# Threshold density for a second hole band in a hydrogen-terminated diamond channel

The holes of a hydrogen-terminated diamond channel lie in a narrow well at the surface. Two bands compete for them: a heavy one, whose level is lower, and a light one. The seven problems below find the sheet density $p$ at which the light band starts to fill at zero temperature, and apply it to a (110) channel.

**Conventions and premises**

- The surface is the plane $z=0$, and the diamond fills $z>0$. A hard wall at $z=0$ makes every wavefunction vanish there.
- Hole energies count as positive going down into the valence band. Their zero is the band edge at $z=0$, which both bands share.
- "Heavy" and "light" refer to the masses normal to the surface, $m_h>m_l$. Each band is parabolic, has two spin states and does not mix with the other.
- $q>0$ is the elementary charge, $\varepsilon=\varepsilon_r\varepsilon_0$ the permittivity of the diamond, and $p$ the number of holes per area.
- The diamond holds no fixed charge, and the field vanishes deep below the channel.

## Problem 1: the field

The holes have the volume density $n(z)$, with $\int_0^\infty n\,dz=p$. Find the field strength at the surface and its mean over the holes.

**Solution.** Gauss's law, with zero field at large depth, gives a field that points towards the surface and has the strength

$$F(z)=\frac{q}{\varepsilon}\int_z^\infty n(z')\,dz'.$$

At the surface this is $F(0)=qp/\varepsilon$. For the mean, let $N(z)=\int_z^\infty n\,dz'$, so that $n=-dN/dz$, $N(0)=p$ and $N(\infty)=0$. Then

$$\langle F\rangle=\frac1p\int_0^\infty nF\,dz=-\frac{q}{\varepsilon p}\int_0^\infty N\frac{dN}{dz}\,dz=\frac{qp}{2\varepsilon}.$$

The shape of $n(z)$ has dropped out. We now replace $F(z)$ by one constant field for both bands,

$$F=\frac{f\,q\,p}{\varepsilon},$$

where $f=1$ stands for the surface field and $f=1/2$ for the mean field. The potential energy of a hole becomes $qFz$: the well is triangular.

## Problem 2: levels of the triangular well

Find the energy levels for a hole of normal mass $m$.

**Solution.** The equation for the motion along $z$ is

$$-\frac{\hbar^2}{2m}\psi''+qFz\,\psi=E\psi,\qquad \psi(0)=0.$$

Define the length $\ell=\left(\hbar^2/2mqF\right)^{1/3}$ and the variable $\xi=z/\ell-E/(qF\ell)$. Since $2mqF\ell^3/\hbar^2=1$, the equation turns into $d^2\psi/d\xi^2=\xi\psi$. Its solution that decays at large depth is the Airy function $\mathrm{Ai}(\xi)$.

The wall requires $\mathrm{Ai}(-E/qF\ell)=0$. If the zeros of $\mathrm{Ai}$ are written as $-a_1,-a_2,\dots$ in order of distance from the origin, then $E_n=a_n\,qF\ell$, or

$$E_n=a_n\left(\frac{\hbar^2}{2m}\right)^{1/3}(qF)^{2/3}.$$

The first two values are $a_1=$ 2.338 and $a_2=$ 4.088. A larger normal mass gives a lower level.

## Problem 3: the gap, and which level comes second

Find the gap $\Delta$ between the lowest light level and the lowest heavy level. When is the light level the second lowest of all?

**Solution.** Put $qF=fq^2p/\varepsilon$ into the result of Problem 2 for both masses and subtract:

$$\Delta(p)=C\,p^{2/3},\qquad C=a_1\left(\frac{\hbar^2}{2}\right)^{1/3}\left(\frac{fq^2}{\varepsilon}\right)^{2/3}\left[m_l^{-1/3}-m_h^{-1/3}\right].$$

The rival for second place is the second level of the heavy band, which lies above the first by

$$\Delta_2(p)=(a_2-a_1)\left(\frac{\hbar^2}{2m_h}\right)^{1/3}\left(\frac{fq^2p}{\varepsilon}\right)^{2/3}.$$

The light level comes first if $\Delta<\Delta_2$, that is, if $a_1m_l^{-1/3}<a_2m_h^{-1/3}$. This is a condition on the mass ratio alone:

$$\frac{m_h}{m_l}<\left(\frac{a_2}{a_1}\right)^3.$$

The right-hand side is 5.34. Both gaps grow as $p^{2/3}$, so the order of the levels does not change with density. From here on we assume that the condition holds.

## Problem 4: Fermi energy of the heavy band

Along the surface the heavy band has the masses $m_x$ and $m_y$ on its two principal axes. Find its Fermi energy $E_F$, measured from its lowest level, when it holds all $p$ holes in that level at zero temperature.

**Solution.** The occupied states fill the ellipse

$$\frac{\hbar^2k_x^2}{2m_x}+\frac{\hbar^2k_y^2}{2m_y}\le E_F.$$

Its half-axes are $\sqrt{2m_xE_F}/\hbar$ and $\sqrt{2m_yE_F}/\hbar$, and its area is $2\pi\sqrt{m_xm_y}\,E_F/\hbar^2$. Each unit of area in $k$-space holds $2/(2\pi)^2$ states per unit of surface, where the 2 counts spin. Hence

$$p=\frac{m_\parallel}{\pi\hbar^2}E_F,\qquad m_\parallel=\sqrt{m_xm_y},\qquad E_F=\frac{\pi\hbar^2p}{m_\parallel}.$$

The mass that counts states is the geometric mean of the two in-plane masses. It belongs to the heavy band, because that is the band being filled.

## Problem 5: the threshold

Find the density $p^*$ at which the light band begins to fill, and show that it is empty below $p^*$.

**Solution.** The light band begins to fill when the Fermi energy reaches its lowest level, $E_F=\Delta$. With Problems 3 and 4,

$$\frac{\pi\hbar^2p^*}{m_\parallel}=C\,(p^*)^{2/3}.$$

Divide by $(p^*)^{2/3}$, solve for $(p^*)^{1/3}$ and take the cube:

$$p^*=\left\{\frac{a_1m_\parallel}{\pi\hbar^2}\left(\frac{\hbar^2}{2}\right)^{1/3}\left(\frac{fq^2}{\varepsilon}\right)^{2/3}\left[m_l^{-1/3}-m_h^{-1/3}\right]\right\}^3.$$

Multiplied out, this reads

$$p^*=\frac{a_1^3f^2q^4m_\parallel^3}{2\pi^3\hbar^4\varepsilon^2}\left[m_l^{-1/3}-m_h^{-1/3}\right]^3.$$

While the heavy band holds all the holes, $E_F\propto p$ and $\Delta\propto p^{2/3}$, so

$$\frac{E_F}{\Delta}=\left(\frac{p}{p^*}\right)^{1/3}.$$

Below $p^*$ the ratio is less than 1 and the light band is empty. Adding holes does push the light level away, since it strengthens the field, but the Fermi energy rises faster and catches up.

Two scalings follow. Doubling $m_\parallel$ at fixed normal masses raises $p^*$ eightfold. Passing from the mean field to the surface field, $f=1/2$ to $f=1$, raises it fourfold.

## Problem 6: sharing the holes above threshold

For $p>p^*$, find the fraction of holes in the light band, whose own in-plane mass is $m_{\parallel l}$ (again a geometric mean).

**Solution.** Let $D_h=m_\parallel/\pi\hbar^2$ and $D_l=m_{\parallel l}/\pi\hbar^2$ be the densities of states. With $E_F$ still measured from the lowest heavy level, the two bands hold

$$p_h=D_hE_F,\qquad p_l=D_l(E_F-\Delta).$$

Their sum is $p$, which gives

$$E_F=\frac{p+D_l\Delta}{D_h+D_l},\qquad p_l=\frac{D_l}{D_h+D_l}\,(p-D_h\Delta).$$

At threshold $D_h\Delta(p^*)=p^*$. Since $\Delta\propto p^{2/3}$, it follows that $D_h\Delta(p)=(p^*)^{1/3}p^{2/3}$, and

$$\frac{p_l}{p}=\frac{m_{\parallel l}}{m_\parallel+m_{\parallel l}}\left[1-\left(\frac{p^*}{p}\right)^{1/3}\right].$$

The fraction starts from zero at $p^*$. The formula holds while $E_F<\Delta_2$, so that the second heavy level is still empty. The second light level lies higher still, because $m_l<m_h$.

## Problem 7: a (110) channel

On a (110) surface the normal is $[110]$, and $[001]$ and $[1\bar10]$ are perpendicular directions in the plane. In the parabolic approximation used here, each band is an ellipsoid with its axes along these three directions. The masses below are assumed parameters of a model channel, in units of the free-electron mass.

| Band | normal, $[110]$ | in plane, $[001]$ | in plane, $[1\bar10]$ |
|---|---|---|---|
| heavy | 0.7 | 0.4 | 0.6 |
| light | 0.3 | 0.3 | 0.4 |

Also assumed are a relative permittivity $\varepsilon_r=$ 6 and the field factor $f=$ 0.5, which is the mean field of Problem 1. Find $p^*$, and describe the channel at the densities 2 × 10¹³ cm⁻² and 8 × 10¹³ cm⁻².

**Solution.** First check the order of the levels. The ratio $m_h/m_l$ is 2.33, below the limit of 5.34 from Problem 3, so the light level is the second lowest.

Next come the in-plane masses. The geometric means are $m_\parallel=$ 0.490 for the heavy band and $m_{\parallel l}=$ 0.346 for the light band, in free-electron masses.

The formula of Problem 5 then gives the threshold

$p^*=$ 4.71 × 10¹³ cm⁻².

The lower of the two densities lies below it and the higher one above it. Problems 3 to 6 supply the rest:

| Density (cm⁻²) | $\Delta$ (meV) | $E_F$ (meV) | holes in light band (%) |
|---|---|---|---|
| 2 × 10¹³ | 130 | 97.7 | 0 |
| 8 × 10¹³ | 328 | 365 | 6.70 |

At the lower density $E_F<\Delta$, and the heavy band carries all the holes. At the higher density $E_F>\Delta$, and both bands are occupied. The second heavy level then lies 751 meV above the first, which is more than $E_F$, so the condition of Problem 6 is met.

The threshold condition $E_F=\Delta$ of Problem 5 is the crossing of the two curves in the figure, which shows the Fermi energy and the lowest light level against density, both measured from the lowest heavy level. The masses are those of the table of bands, with $\varepsilon_r=$ 6 and $f=$ 0.5 held fixed. The light level rises with density too, but the Fermi energy overtakes it at $p^*$ and stays above it from there on.

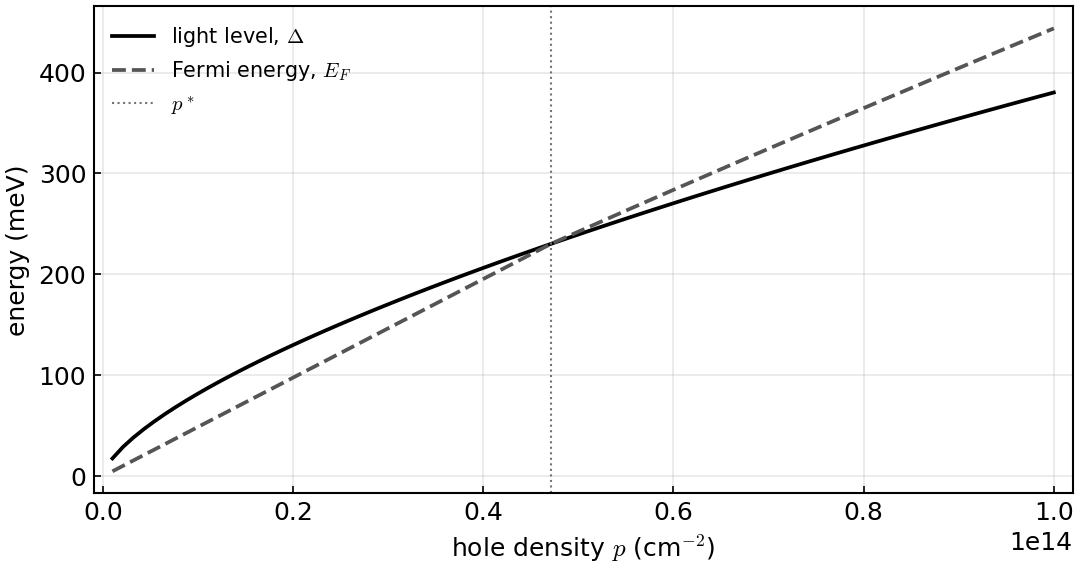

The choice of $f$ matters for the verdict. With the surface field, $f=1$, the threshold of the same model moves up to 1.88 × 10¹⁴ cm⁻², and the light band is empty at both densities. A threshold quoted for this channel therefore needs its value of $f$ beside it, along with the three masses $m_h$, $m_l$ and $m_\parallel$.